# Curvature of a SiN-coated glass substrate from laser spot spacing

## Problem

A glass substrate carries a silicon nitride film on its upper face. A multi-beam laser sensor follows the curvature during annealing. Two parallel beams strike the film side, and a flat detector records the two reflected spots.

**Sensor data**

| Quantity | Symbol | Value |
|---|---|---|
| Angle of incidence, from the surface normal | $\alpha$ | 30° |
| Distance from surface to detector | $L$ | 1.5 m |
| Spot spacing with a flat reference mirror | $d_0$ | 2.000 mm |
| Spot spacing before annealing, at 300 K | $d_1$ | 2.015 mm |
| Spot spacing during the anneal, at 650 K | $d_2$ | 1.925 mm |
| Rigid tilt of the sample between the two readings | $\theta$ | 0.0005 rad |

**Sample data**

| Quantity | Symbol | Value |
|---|---|---|
| Film thickness | $h_f$ | 200 nm |
| Glass thickness | $h_s$ | 0.5 mm |
| Young's modulus of the model glass (assumed) | $E_s$ | 70 GPa |
| Poisson's ratio of the model glass (assumed) | $\nu_s$ | 0.2 |

The two beams lie in the plane of incidence, and so does the tilt. The detector stands perpendicular to the beams that the untilted flat mirror reflects. $L$ is measured along the reflected direction from the point midway between the two footprints. The sensor evaluates the reflection from the outer film surface.

Find:

1. the relation between spot spacing and curvature, to first order in curvature and tilt;
2. the curvature change between the two readings;
3. the shift of the spot pair caused by the tilt;
4. the change of film stress, for equal stress in all in-plane directions.

**Sign convention.** Curvature $\kappa$ is positive when the film side is convex. Tensile stress is positive.

## Solution

### 1. From spot spacing to curvature

Let $x$ run along the surface in the plane of incidence, in the direction in which the beams travel, and let $z$ point out of the film side. The origin lies midway between the footprints. With small slopes, the surface has the height

$$h(x)=\theta x-\tfrac12\kappa x^2 .$$

Take a beam that would meet the plane $z=0$ at $x=y$. It meets the real surface at height $h$, and therefore at $x=y-h\tan\alpha$. To first order, $h$ can be evaluated at $y$.

Let $s$ be the coordinate on the detector, along the direction $(\cos\alpha,-\sin\alpha)$ in the $(x,z)$ plane. The point of reflection has the $s$-coordinate

$$x\cos\alpha-h\sin\alpha=y\cos\alpha-2h\sin\alpha .$$

The local slope is $\theta-\kappa y$. By the law of reflection, a surface rotation turns the reflected beam through twice that angle, here towards negative $s$. The remaining path to the detector is $L-y\sin\alpha$ to zeroth order, so the spot lands at

$$s(y)=y\cos\alpha-2h(y)\sin\alpha-2(\theta-\kappa y)(L-y\sin\alpha).$$

Inserting $h(y)$ and collecting terms gives

$$s(y)=y\cos\alpha-2\theta L+2\kappa Ly-\kappa y^2\sin\alpha .$$

The perpendicular beam spacing is $d_0$, because a flat mirror leaves it unchanged. On the surface this spacing is stretched to $d_0/\cos\alpha$, so the two beams have $y=\pm d_0/(2\cos\alpha)$. On subtraction, the tilt term and the quadratic term cancel:

$$d=d_0+\frac{2\kappa L d_0}{\cos\alpha}.$$

Hence

$$\boxed{\kappa=\frac{d-d_0}{d_0}\,\frac{\cos\alpha}{2L}}$$

and, for two readings with the same sensor geometry,

$$\boxed{\Delta\kappa=\frac{d_2-d_1}{d_0}\,\frac{\cos\alpha}{2L}}$$

The denominator is the flat-mirror spacing $d_0$. Dividing by $d_1$ instead would multiply the result by $d_0/d_1$ = 0.9926.

### 2. Curvature change

The fractional change of spacing is

(1.925 mm − 2.015 mm) / (2.000 mm) = −0.0450.

The geometric factor is

$\cos\alpha/(2L)$ = 0.866 / (2 × 1.5 m) = 0.289 m⁻¹.

Their product is the curvature change:

**$\Delta\kappa$ = −0.0130 m⁻¹.**

The individual readings show how the shape changes:

| Reading | Spacing | Curvature | Film side |
|---|---|---|---|
| Before annealing | 2.015 mm | 0.00217 m⁻¹ | convex |
| During the anneal | 1.925 mm | −0.0108 m⁻¹ | concave |

The radius of curvature during the anneal is $1/|\kappa_2|$ = 92.4 m.

### 3. Effect of the tilt

The term $-2\theta L$ in $s(y)$ is the same for both beams. The pair therefore moves together by

$2\theta L$ = 2 × 0.0005 × 1.5 m = 1.50 mm

towards negative $s$. This is more than ten times the magnitude of the spacing change, 0.0900 mm, yet it drops out of the difference between the two spot positions.

The tilt $\theta$ is varied in the plot of the two first-order spot positions $s$, with the curvature held at $\kappa_2$ = −0.0108 m⁻¹, $\alpha$ at 30°, $L$ at 1.5 m and $d_0$ at 2.000 mm. Both lines fall with the same slope, so the pair moves across the detector while its spacing stays at 1.925 mm.

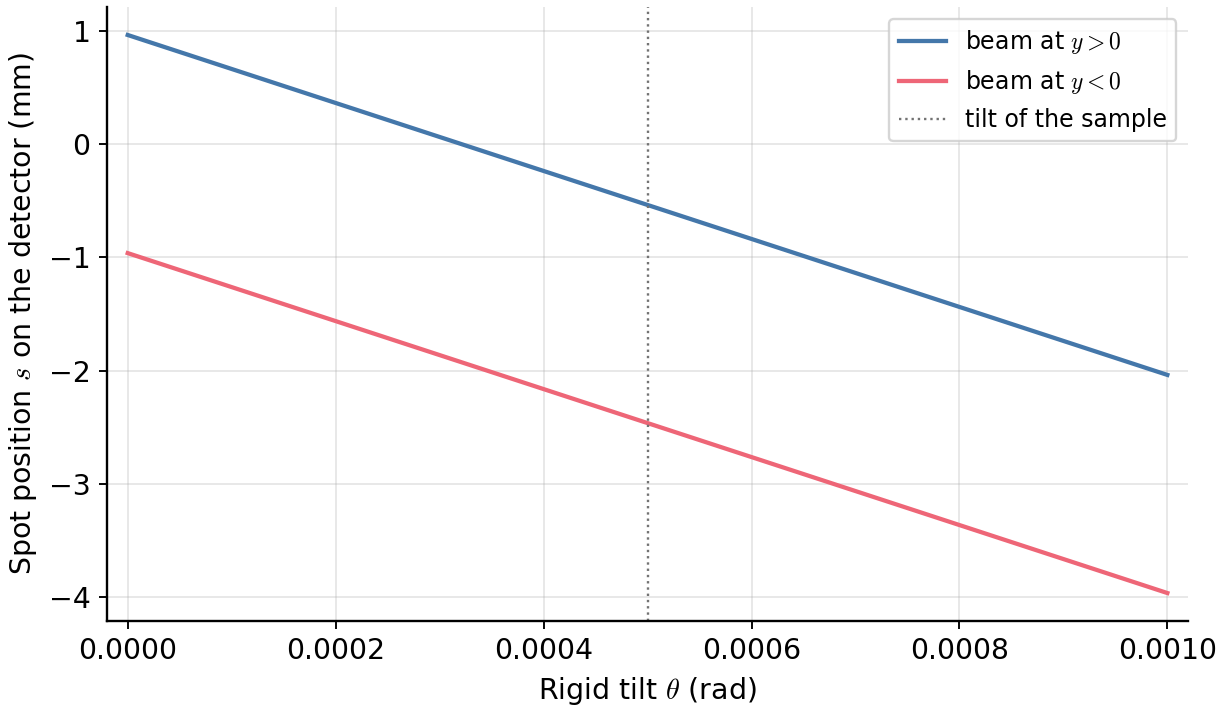

A ray trace tests the first-order step. It uses the parabolic surface with $\kappa_2$ and $\theta$, finds the full intersection points and applies the vector law of reflection. The traced change $d-d_0$ agrees with the reading $d_2-d_0$ to within one part in a thousand.

### 4. Change of film stress

Four premises connect curvature with stress:

- The film is thin enough for its force to be placed at the glass surface.
- The glass is linearly elastic and isotropic, with the same constants at both readings.
- The curvature is uniform and equal in all in-plane directions, with small deflections.
- The film thickness and the curvature of the bare glass do not change between the readings.

Let $f=\sigma_f h_f$ be the film force per unit width. Measured from the midplane of the glass, the elastic strain at height $z$ is $\varepsilon_0+\kappa z$, where $\kappa$ here denotes the curvature caused by the film. The corresponding stress is $M_s(\varepsilon_0+\kappa z)$, with the biaxial modulus

$M_s=E_s/(1-\nu_s)$ = 70 GPa / (1 − 0.2) = 87.5 GPa.

No external force or moment acts. The force balance fixes $\varepsilon_0$:

$$M_s\varepsilon_0h_s+f=0 .$$

The moment balance about the midplane fixes the curvature:

$$\int_{-h_s/2}^{h_s/2}M_s(\varepsilon_0+\kappa z)\,z\,dz+f\frac{h_s}{2}
=\frac{M_sh_s^3\kappa}{12}+\frac{fh_s}{2}=0 .$$

This gives Stoney's relation, $f=-M_sh_s^2\kappa/6$. The constant curvature of the bare glass cancels between the readings, so

$$\Delta\sigma_f=-\frac{M_sh_s^2}{6h_f}\,\Delta\kappa .$$

The change of film force per unit width is

$\Delta f$ = −(87.5 GPa) × (0.5 mm)² × (−0.0130 m⁻¹) / 6 = 47.4 N/m.

Dividing by the film thickness of 200 nm gives

**$\Delta\sigma_f$ = 237 MPa.**

The positive sign means that the stress has moved in the tensile direction. This value includes every contribution to the stress change between the two temperatures, thermal mismatch among them. It belongs to the model glass with the assumed elastic constants, whereas $\Delta\kappa$ follows from the sensor data without them.

## Result

| Quantity | Value |
|---|---|
| Curvature change $\Delta\kappa$ | −0.0130 m⁻¹ |
| Common spot shift from tilt, magnitude | 1.50 mm |
| Film stress change $\Delta\sigma_f$ in the model | 237 MPa |